# Catalytic-probe power with diffusion depletion

## Statement

A spherical bead of radius $a$ sits in stagnant gas. Far from it the gas contains atoms at number density $n$, which recombine to diatomic molecules on the bead. The recombination power received by the bead is

$$P=4\pi a^2\,B\,\frac{E}{2}\,\frac{h\,n}{1+ha/D},\qquad h=\frac{g\,v}{2(2-g)},\qquad v=\sqrt{\frac{8k_BT}{\pi m}} .$$

**Symbols.**

- $g$ is the probability that an atom striking the surface is removed there by recombination, with $0<g\le 1$. Every other striking atom returns to the gas as an atom.
- $E$ is the energy released per molecule formed from two free atoms, and $B$ is the fraction of $E$ deposited in the bead.
- $D$ is the diffusion coefficient of the atoms in the gas, $m$ the atomic mass, and $v$ the mean thermal speed.
- $n_s$ is the atom density at the surface, and $q=ha/D$ is the depletion number.
- Fluxes and rates count as positive toward the bead.

**Premises.**

1. The state is steady, and gas and bead share the temperature $T$.
2. The arrangement is spherically symmetric, and the bead's support takes up no atoms.
3. Atoms are neither formed nor lost in the gas.
4. Fick's law with constant $D$ holds from the surface outward. Problem 5 bounds the effect of the net particle flux that this law leaves out.
5. At the surface the velocity distribution has the two-term form of Problem 1.

Problems 1 to 4 prove the formula. Problems 5 to 7 derive a bound, the sensitivities and an inversion. Problem 8 applies them to atomic hydrogen and platinum beads.

## Problem 1. One-sided fluxes at the surface

Let $u$ be the velocity component toward the surface, and let the atoms there have the distribution

$$f(u)=n_s M(u)(1+\beta u),\qquad M(u)=\frac{e^{-u^2/2s^2}}{\sqrt{2\pi}\,s},\qquad s^2=\frac{k_BT}{m}.$$

Show that the net flux is $J=n_s\beta s^2$ and that the flux striking the surface is

$$\Gamma_+=\frac{n_sv}{4}+\frac{J}{2}.$$

**Solution.** The function $M$ is even and normalised, so the term $\beta u$ adds nothing to the density, and $\int f\,du=n_s$.

The net flux is the integral of $uf$ over all $u$. The part with $uM$ is odd and vanishes. The rest is $n_s\beta\int u^2M\,du=n_s\beta s^2$, because $s^2$ is the variance of $M$.

The striking flux takes $u>0$ alone. Since $uM=-s^2\,dM/du$,

$$\int_0^\infty uM\,du=s^2M(0)=\frac{s}{\sqrt{2\pi}}=\frac{v}{4},$$

where the last step uses $v=s\sqrt{8/\pi}$. The integrand $u^2M$ is even, so its half-range integral is $s^2/2$. Together,

$$\Gamma_+=n_s\left(\frac v4+\beta\frac{s^2}{2}\right)=\frac{n_sv}{4}+\frac J2 .$$

The flux leaving the surface is $\Gamma_-=\Gamma_+-J=n_sv/4-J/2$. A net flux toward the surface thus raises the striking flux above $n_sv/4$ and lowers the returning flux by the same amount.

## Problem 2. The surface transfer velocity

Show that the net atom flux into the surface is

$$J=h\,n_s,\qquad h=\frac{g\,v}{2(2-g)},$$

and that the tilt of the distribution is $\beta v=4g/[\pi(2-g)]$.

**Solution.** Of the striking atoms, the fraction $g$ is removed and the fraction $1-g$ returns. The net flux is therefore $J=g\,\Gamma_+$. With Problem 1,

$$J=g\left(\frac{n_sv}{4}+\frac J2\right)\quad\Longrightarrow\quad J\left(1-\frac g2\right)=\frac{g\,n_sv}{4}.$$

Division by $1-g/2=(2-g)/2$ gives the stated $h$.

For the tilt, $J=n_s\beta s^2$ gives $\beta=h/s^2$, and $s^2=\pi v^2/8$. Hence

$$\beta v=\frac{8h}{\pi v}=\frac{4g}{\pi(2-g)} .$$

Two limits fix the meaning of $h$. For $g\to0$ the ratio $h/g$ tends to $v/4$, the value for an undisturbed Maxwellian. For $g=1$ no atom returns, and $h=v/2$. In that case $\Gamma_-=n_sv/4-n_sv/4=0$, as complete removal demands.

The factor $1+\beta u$ is positive for $u>-1/\beta$. The two-term form therefore stays positive for departing atoms with speeds normal to the surface below $1/\beta=v\,\pi(2-g)/(4g)$.

## Problem 3. Depletion around the bead

Show that the atom density is

$$n(r)=n\left(1-\frac{q}{1+q}\,\frac ar\right),\qquad q=\frac{ha}{D},$$

and that the bead consumes atoms at the rate

$$W=\frac{4\pi a^2h\,n}{1+q}.$$

**Solution.** Without sources or losses in the gas, the same number of atoms per second crosses every sphere around the bead. The inward flux is $D\,dn/dr$, so

$$W=4\pi r^2D\,\frac{dn}{dr}$$

does not depend on $r$. Integration from $r$ to infinity, where the density is $n$, gives

$$n(r)=n-\frac{W}{4\pi Dr}.$$

At the surface this reads $n_s=n-W/(4\pi aD)$. Problem 2 supplies the second relation, $W=4\pi a^2h\,n_s$. Elimination of $n_s$ yields

$$W\left(\frac{1}{4\pi a^2h}+\frac{1}{4\pi aD}\right)=n .$$

The two terms in the bracket act as resistances in series, one for the surface and one for the gas. Their ratio, gas to surface, is $ha/D=q$. Solving for $W$ gives the stated rate, and inserting $W$ into $n(r)$ gives the stated profile. At the surface,

$$\frac{n_s}{n}=\frac{1}{1+q}.$$

## Problem 4. From atom loss to power

Show that the received power is

$$P=4\pi a^2B\,\frac E2\,\frac{hn}{1+q}=\frac{2\pi a^2BE\,h\,n}{1+q},$$

and find its limits for small and large $q$.

**Solution.** Each molecule uses up two atoms. In the steady state no atoms accumulate on the surface, so molecules form at the rate $W/2$. Each formation releases $E$ and leaves $BE$ in the bead. The power is $P=BE\,W/2$, and the rate from Problem 3 gives the formula.

For $q\to0$ the gas supplies atoms without a density drop, and

$$P\to2\pi a^2BE\,h\,n .$$

The power then grows with the area of the bead. For $h\to\infty$ at fixed $a$ and $D$, which formally makes $q$ large,

$$P\to2\pi a\,BE\,D\,n .$$

Here the surface velocity $h$ has dropped out, and the power grows with the radius. Since $h\le v/2$, the second expression is a bound that the formula approaches when $a$ is large compared with $D/h$.

## Problem 5. A bound on the effect of the net particle flux

Two atoms arrive for each molecule that leaves, so there is a net flux of particles toward the bead. Let the gas consist of atoms and of the molecules they form, with uniform total density $N$ and a distant atom fraction $x=n/N<1$. Show that the true rate $W_f$, with this flux included, satisfies

$$1\le\frac{W_f}{W}\le\frac{1}{1-x/2},$$

where $W$ is the rate of Problem 3 for the same $n$.

**Solution.** Let $z(r)$ be the local atom fraction and $j=W_f/(4\pi r^2)$ the inward atom flux. The molecules move outward with flux $j/2$, so the net inward flux of particles is $j/2$. The atom flux is the fraction $z$ of this net flux plus the diffusion flux, with Fick's law taken relative to the mean particle velocity:

$$j=z\,\frac j2+ND\,\frac{dz}{dr}\quad\Longrightarrow\quad \frac{W_f}{4\pi r^2}=\frac{ND}{1-z/2}\,\frac{dz}{dr}.$$

Integration from the surface, where $z=z_s$, to infinity gives

$$\frac{W_f}{4\pi a}=ND\int_{z_s}^{x}\frac{dz}{1-z/2}=2ND\,\ln\frac{1-z_s/2}{1-x/2}.$$

Since $W_f>0$, the fraction rises outward and $z_s<x$. Throughout the range of integration the integrand lies between 1 and $1/(1-x/2)$. The integral therefore equals $\varphi\,(x-z_s)$ with

$$1\le\varphi\le\frac{1}{1-x/2}.$$

So $W_f=4\pi aD\varphi\,(n-n_s)$, which is the diffusive law with $D$ replaced by $\varphi D$. The surface condition $W_f=4\pi a^2hn_s$ is unchanged, because Problem 2 deals with the total atom flux relative to the bead. Elimination of $n_s$ as in Problem 3 gives

$$W_f=\frac{4\pi a^2hn}{1+q/\varphi},\qquad \frac{W_f}{W}=\varphi\,\frac{1+q}{\varphi+q}.$$

With $\varphi\ge1$, the fraction $(1+q)/(\varphi+q)$ is at most 1, so the ratio is at most $\varphi$. Written as $(1+q)/(1+q/\varphi)$, the ratio is at least 1. Both bounds follow, and they hold for the power too, since it is proportional to the rate.

## Problem 6. What the power responds to

Show that the logarithmic sensitivities of $P$ at fixed $B$, $E$ and $T$ are

| Varied quantity | Held fixed | $d\ln P/d\ln(\text{quantity})$ |
|---|---|---|
| radius $a$ | $n,g,D$ | $1+\dfrac{1}{1+q}$ |
| removal probability $g$ | $n,a,D$ | $\dfrac{2}{(2-g)(1+q)}$ |
| pressure $p$, with $D\propto1/p$ | $x,g,a$ | $\dfrac{1}{1+q}$ |

**Solution.** From Problem 4, $\ln P=\ln(a^2hn)-\ln(1+q)+\text{const}$.

*Radius.* The number $q$ is proportional to $a$, so $d\ln(1+q)/d\ln a=q/(1+q)$. The sensitivity is $2-q/(1+q)=1+1/(1+q)$.

*Removal probability.* The number $q$ is proportional to $h$, so $d\ln P/d\ln h=1-q/(1+q)=1/(1+q)$. From $\ln h=\ln g-\ln(2-g)+\text{const}$,

$$\frac{d\ln h}{d\ln g}=1+\frac{g}{2-g}=\frac{2}{2-g}.$$

The product of the two factors is the table entry.

*Pressure.* At fixed $x$ and $T$ the ideal-gas law gives $n\propto p$, and $D\propto1/p$ gives $q\propto p$. The sensitivity is $1-q/(1+q)=1/(1+q)$.

Depletion thus weakens the response to the surface and to the pressure by the same factor $1/(1+q)$, which is also the ratio $n_s/n$.

## Problem 7. Two beads give density and surface loss

Two beads of equal surface, with radii $a_1<a_2$, receive the powers $P_1$ and $P_2$ in the same gas. Neither bead disturbs the atom density around the other. With $Y_i=a_i^2/P_i$, show that

$$n=\frac{a_2-a_1}{2\pi BED\,(Y_2-Y_1)},\qquad h=D\,\frac{Y_2-Y_1}{a_2Y_1-a_1Y_2},\qquad g=\frac{4h}{v+2h}.$$

Show also that a small relative error in $P_2$ enters $n$ multiplied by $Y_2/(Y_2-Y_1)$, and one in $P_1$ multiplied by $-Y_1/(Y_2-Y_1)$.

**Solution.** Problem 4, solved for $a^2/P$, is a straight line in $a$:

$$Y=\frac{a^2}{P}=\frac{1}{2\pi BEn}\left(\frac1h+\frac aD\right).$$

Its slope is $(Y_2-Y_1)/(a_2-a_1)=1/(2\pi BEnD)$, which gives $n$. Its value at $a=0$ is $(a_2Y_1-a_1Y_2)/(a_2-a_1)=1/(2\pi BEnh)$. The slope divided by this intercept is $h/D$, which gives $h$.

The relation $h=gv/[2(2-g)]$ is equivalent to $4h-2hg=gv$, hence $g=4h/(v+2h)$.

For the errors, $d\ln n=-d(Y_2-Y_1)/(Y_2-Y_1)$. Since $dY_i=-Y_i\,d\ln P_i$,

$$d\ln n=\frac{Y_2\,d\ln P_2-Y_1\,d\ln P_1}{Y_2-Y_1}.$$

The density follows without a value for $g$. It does require $B$, $E$ and $D$, and it is inversely proportional to their product.

## Problem 8. Atomic hydrogen and platinum beads at 2 Torr

Molecular hydrogen at 2 Torr and 300 K carries H atoms at a distant fraction $x=$ 0.001. The atomic mass is 1.008 amu. Two platinum beads, A and B, have radii of 1 mm and 2 mm. The model uses these assumed parameters:

- assumed removal probability $g=$ 0.2
- assumed diffusion coefficient at this pressure and temperature $D=$ 0.07 m²/s
- assumed deposited fraction $B=$ 0.5
- assumed energy per molecule $E=$ 4.5 eV

(a) Find the depletion and the power for each bead, placed in the gas one at a time.

(b) In another run under the same gas conditions, but with unknown $x$ and $g$, the beads read 6.5 mW and 16 mW. Find the atom density and the removal probability, keeping the assumed $D$, $B$ and $E$.

**Result.** In (a) the model beads receive 6.80 mW and 16.3 mW. In (b) the readings give $n=$ 6.56 × 10¹⁹ m⁻³ and $g=$ 0.170.

**Solution of (a).** The mean speed is $v=$ 2510 m/s, and Problem 2 gives $h=$ 139 m/s. The total density $p/(k_BT)$ is 6.44 × 10²² m⁻³, so the distant atom density is $n=$ 6.44 × 10¹⁹ m⁻³. Problems 3, 4 and 6 then yield:

| Quantity | Bead A | Bead B |
|---|---|---|
| depletion number $q$ | 1.99 | 3.98 |
| surface density ratio $n_s/n$ | 0.334 | 0.201 |
| power without depletion, $2\pi a^2BEhn$ (mW) | 20.3 | 81.3 |
| power $P$ (mW) | 6.80 | 16.3 |
| sensitivity to $g$ | 0.371 | 0.223 |

Bead B has four times the area of bead A, yet its power is larger by a factor of 2.40. The stronger depletion around the larger bead accounts for the difference.

The power climbs less steeply as the bead grows, passing from the quadratic law without depletion toward the linear diffusion limit. The plot shows $P$ against the radius $a$ with both limits of Problem 4, at fixed $p=$ 2 Torr, $T=$ 300 K, $x=$ 0.001, $g=$ 0.2, $D=$ 0.07 m²/s, $B=$ 0.5 and $E=$ 4.5 eV. The limits cross at $a=D/h=$ 0.502 mm, where $q=1$ and the full formula gives half their common value; both beads are larger than this.

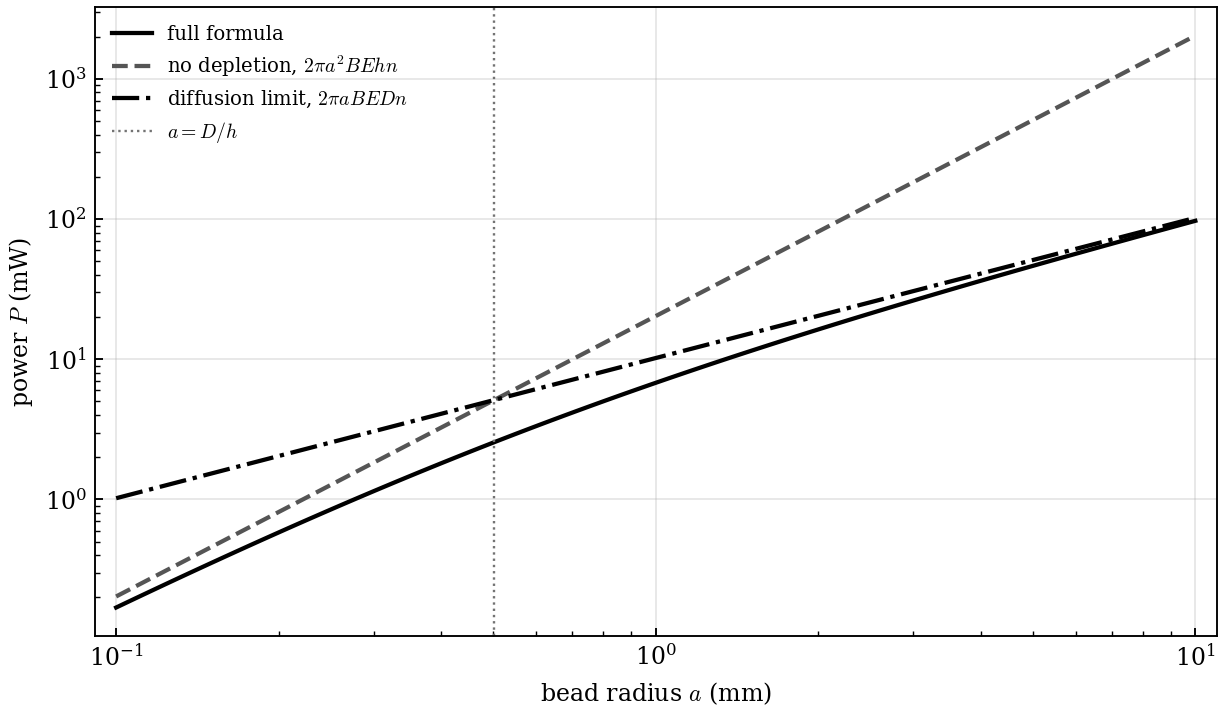

Three premises can be checked within the model:

- With the mean free path taken as $\ell=3D/v$, its value is 0.0837 mm. This is less than a tenth of the smaller radius.
- The tilt of Problem 2 is $\beta v=$ 0.141, and the two-term distribution stays positive for normal departure speeds up to 7.07 times $v$.
- By Problem 5, the net particle flux raises the power by at most 0.050 %.

**Solution of (b).** The readings give $Y_A=$ 0.154 mm²/mW and $Y_B=$ 0.250 mm²/mW. Problem 7 then yields

- the atom density $n=$ 6.56 × 10¹⁹ m⁻³, an atom fraction of 0.102 %,
- the transfer velocity $h=$ 117 m/s,
- the removal probability $g=$ 0.170.

Bead A now has $q=$ 1.67. If its reading were converted with the same $h$ but without the depletion factor, the density would come out as $P/(2\pi a^2BEh)=$ 2.46 × 10¹⁹ m⁻³. That is the surface density $n_s$, lower than the distant density by the factor $1+q=$ 2.67.

The error factors of Problem 7 are 2.60 for bead B and −1.60 for bead A. A reading of bead B that is 1 % too high therefore raises the inferred density by about 2.60 %, to first order in the error.

Both results belong to the model with the assumed $D$, $B$ and $E$.